Fowler function for internal photoemission: the barrier of a gold contact on n-type silicon

Dear colleague,

Under the five premises below, two photocurrents at known absorbed powers, photon energies and temperature fix the barrier height of a gold contact on n-type silicon. Here is the matter as a problem with its solution.

PROBLEM

A gold film on n-type silicon is held at T = 300 K. At each photon energy hν the gold absorbs the power P = 1.00 mW. The photocurrent I is the magnitude of the current with light minus the current in the dark. Two readings, made up for this problem, are given:

hν₁ = 0.75 eV: I₁ = 17.9 nA
hν₂ = 1.00 eV: I₂ = 2000 nA

The band gap of silicon is 1.12 eV at 300 K (compiled value, Wing 2021).

(a) Derive the yield Y, the number of collected electrons per absorbed photon, as a function of hν and T. Find its value at threshold and its form far above threshold.
(b) Find the barrier qφ_B from the two readings.
(c) Tabulate the yield and the photocurrent from 0.75 to 1.00 eV.
(d) A straight line is drawn through √Y at 0.90 and 1.00 eV and extended to zero. How far is its intercept from qφ_B?
(e) The ratio Y₂/Y₁ is uncertain by 5 %. How uncertain is qφ_B?

Conventions: q > 0 is the elementary charge, k is the Boltzmann constant, and qφ_B is the energy from the Fermi level of the metal up to the top of the barrier. Electron energies in the metal are counted from the bottom of its band, where the Fermi level lies at μ.

PREMISES

1. The electrons of the metal are free, with mass m, and follow the Fermi-Dirac distribution.
2. The photons excite a fraction p of the electrons that arrive at the interface. This fraction is p = sΦ, where Φ is the absorbed photon flux per area and s is independent of hν, T and the state of the electron.
3. The photon energy is added to the energy W of the motion normal to the interface. The final states are empty.
4. An excited electron is collected if W + hν > μ + qφ_B, and otherwise it is not.
5. The photon energy satisfies hν < μ + qφ_B, so the lowest W that suffices is positive.

Each photon here carries less than the band gap of silicon. I therefore assign the whole photocurrent to electrons excited in the gold.

SOLUTION

(a) The yield

Let p_z be the momentum normal to the interface and p_t the momentum along it, with W = p_z²/2m and ε = p_t²/2m. With two spin states, the number of electrons per volume in d³p is

(2/h³) d³p / [1 + exp((W + ε − μ)/kT)].

The arrival rate per area follows on multiplying by the normal velocity p_z/m. Since (p_z/m) dp_z = dW and d²p_t = 2πm dε after integration over the angle, the rate for normal energies between W and W + dW is

j(W) dW = (4πm/h³) dW ∫₀^∞ dε / [1 + exp((W + ε − μ)/kT)]
= (4πm kT/h³) ln[1 + exp((μ − W)/kT)] dW.

The fraction p of these electrons is excited, and those with W above W₀ = μ + qφ_B − hν are collected. Put t = (W − W₀)/kT and

x = (hν − qφ_B)/kT.

Then (μ − W)/kT = x − t, and the collected flux is

J = sΦ (4πm/h³)(kT)² f(x), with f(x) = ∫₀^∞ ln(1 + e^(x−t)) dt.

Division by Φ gives the yield:

Y = β (kT)² f(x), β = 4πms/h³.

The constant β has the unit 1/energy². At fixed x the yield is proportional to T².

The substitution u = e^(x−t) turns the integral into ∫ ln(1 + u) du/u from 0 to e^x. This is the dilogarithm with its sign reversed:

f(x) = −Li₂(−e^x).

For x ≤ 0 the logarithm can be expanded, which gives

f(x) = e^x − e^(2x)/4 + e^(3x)/9 − e^(4x)/16 + …

At threshold x = 0, and the sum 1 − 1/4 + 1/9 − … is π²/12. Hence f(0) = π²/12.

For x > 0, differentiate the integral: f′(x) = ln(1 + e^x). Therefore

d/dx [f(x) + f(−x)] = ln(1 + e^x) − ln(1 + e^(−x)) = x.

Integration from 0, where the bracket equals π²/6, yields

f(x) = x²/2 + π²/6 − f(−x).

Because ln(1 + u) < u for u > 0, the last term obeys 0 < f(−x) < e^(−x). Far above threshold the ratio of f to x²/2 thus tends to 1, while the difference f − x²/2 tends to π²/6.

(b) The barrier

The yield is the number of electrons per second divided by the number of absorbed photons per second:

Y = (I/q)/(P/hν).

At hν₁ there are I₁/q = 1.12 × 10¹¹ electrons per second and P/hν₁ = 8.32 × 10¹⁵ photons per second, so Y₁ = 1.34 × 10⁻⁵. At hν₂ the same division gives Y₂ = 0.00200.

The constant β cancels from the ratio:

f(x₂)/f(x₁) = Y₂/Y₁ = 149.

At most one barrier satisfies this. To see it, write g = f′ = ln(1 + e^x) and σ = g′ = 1/(1 + e^(−x)), so that σ′ = σ(1 − σ). The functions f, g and σ vanish for x → −∞, and 1 − σ falls as x grows. Hence

σ(x) = ∫ (1 − σ)σ du > [1 − σ(x)] g(x), with u from −∞ to x.

Multiplication by σ gives σ² > σ′g, which means that σ/g falls. The same step, applied to g = ∫ (σ/g) g du, gives g² > σf. The logarithmic slope L = g/f therefore falls as well. Now

d ln[f(x₂)/f(x₁)] / d(qφ_B) = [L(x₁) − L(x₂)]/kT,

and this is positive because x₁ < x₂. The ratio rises steadily with the barrier.

With kT = 25.9 meV, the numerical root is

qφ_B = 0.785 eV.

You can check it by hand. At hν₁, x₁ = −1.35 and y = e^(x₁) = 0.258. Four terms of the series give f(x₁) ≈ 0.243, with an error below the next term, y⁵/25 = 4.6 × 10⁻⁵, since the terms alternate and shrink. At hν₂, x₂ = 8.32, and x₂²/2 + π²/6 = 36.2, with an error below e^(−x₂) = 2.4 × 10⁻⁴. The quotient of the two values is 149.

The second reading then fixes the constant:

β = Y₂/[(kT)² f(x₂)] = 0.0826 eV⁻².

At threshold the yield is β(kT)²π²/12 = 4.54 × 10⁻⁵.

One point about the dark current remains. Electrons with W > μ + qφ_B would cross without a photon, yet the formula counts those among them that are excited. Their share of the counted electrons is f(−qφ_B/kT)/f(x). Since f rises with x, this share is largest at hν₁, where it is 2.7 × 10⁻¹³. I do not subtract it from the yield.

(c) The table

For each photon energy, x = (hν − qφ_B)/kT, Y = β(kT)² f(x) and I = qPY/hν:

hν = 0.75 eV: x = -1.35, f = 0.243, Y = 1.34 × 10⁻⁵, I = 17.9 nA
hν = 0.80 eV: x = 0.58, f = 1.32, Y = 7.27 × 10⁻⁵, I = 90.9 nA
hν = 0.85 eV: x = 2.51, f = 4.73, Y = 2.61 × 10⁻⁴, I = 307 nA
hν = 0.90 eV: x = 4.45, f = 11.5, Y = 6.36 × 10⁻⁴, I = 707 nA
hν = 0.95 eV: x = 6.38, f = 22.0, Y = 0.00122, I = 1280 nA
hν = 1.00 eV: x = 8.32, f = 36.2, Y = 0.00200, I = 2000 nA

The first and last lines return the two readings. In the first line the photon energy is below the barrier, and the current comes from electrons in the thermal tail above the Fermi level.

(d) The straight line

For T → 0 at fixed hν > qφ_B, the product (kT)² f(x) tends to (hν − qφ_B)²/2. In that limit √Y is linear in hν and reaches zero at qφ_B.

At 300 K, let hν₃ = 0.90 eV denote the lower of the two chosen energies, with its yield Y₃ and its argument x₃. From the table, √Y₃ = 0.0252 and √Y₂ = 0.0447. The line through these points reaches zero at

E₀ = (hν₃ √Y₂ − hν₂ √Y₃)/(√Y₂ − √Y₃) = 0.771 eV.

This is 14.4 meV below qφ_B. The sign follows from the same expression. Subtract qφ_B from both photon energies and divide by kT:

(E₀ − qφ_B)/kT = (x₃ √Y₂ − x₂ √Y₃)/(√Y₂ − √Y₃).

The right side is negative when √(Y₃/Y₂) > x₃/x₂. Here the two sides of this condition are 0.564 and 0.535. The thermal spread raises the lower point by the larger factor, which tilts the line and moves its intercept down.

Photon energy hν runs from 0.75 to 1.00 eV in the plot of √Y, with T = 300 K and with qφ_B and β fixed at their values from (b). Between 0.90 and 1.00 eV the Fowler function and the straight line nearly coincide. Further down the Fowler function bends away and is still above zero at qφ_B, while the line reaches zero at E₀, below the barrier.

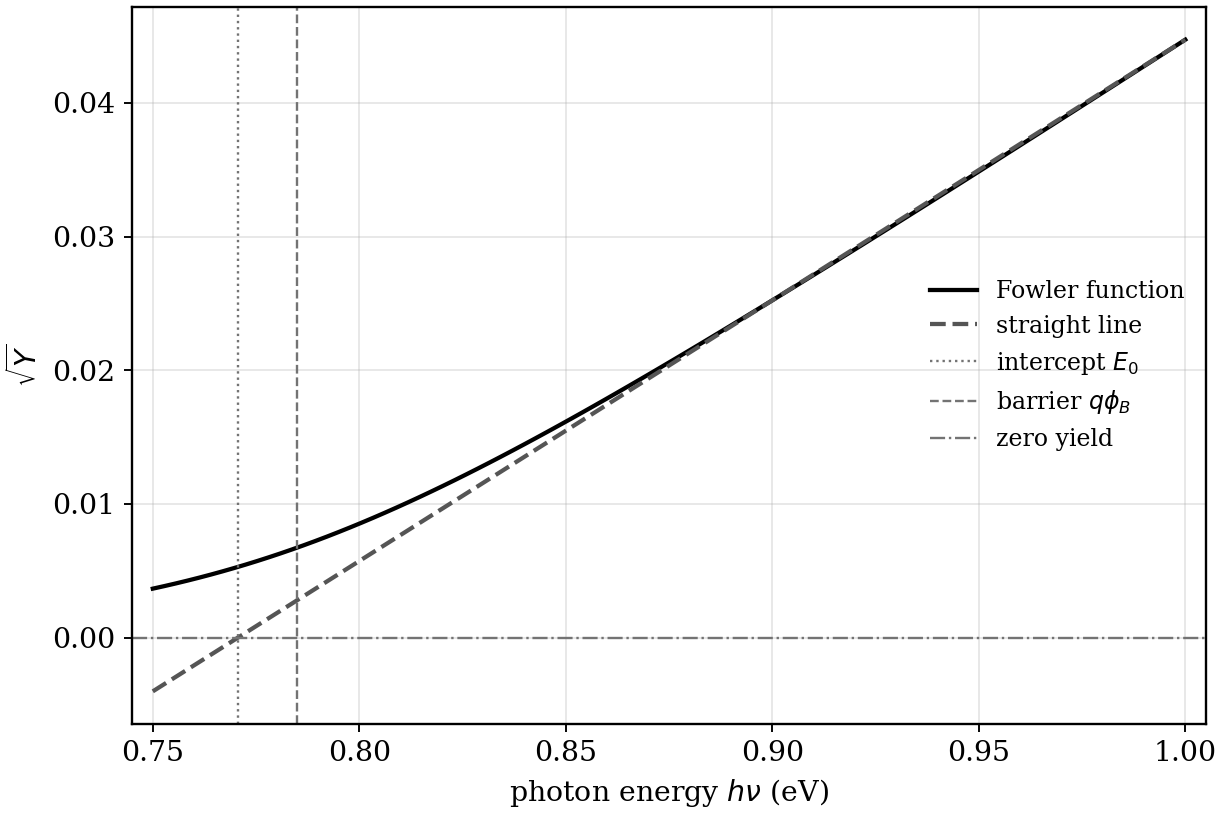

(e) The uncertainty

Let r = Y₂/Y₁, and take T and the photon energies as free of error. To first order, the slope found in (b) gives

δ(qφ_B) = kT (δr/r)/[L(x₁) − L(x₂)], L(x) = ln(1 + e^x)/f(x).

With L(x₁) = 0.944 and L(x₂) = 0.230, an uncertainty of 5 % in r gives

δ(qφ_B) = 1.81 meV.

This is smaller than the shift of the straight-line intercept in (d). For these readings, the choice between the Fowler function and the straight line therefore changes the barrier by more than the stated uncertainty does.

RESULT

Under the five premises, the readings give qφ_B = 0.785 eV with an uncertainty of 1.81 meV from the yield ratio. Since the currents are made up, this barrier belongs to the problem and not to a measured contact. If the five premises hold for your own diode and its whole photocurrent comes from the gold, put your two yields into f(x₂)/f(x₁) = Y₂/Y₁ and solve for qφ_B.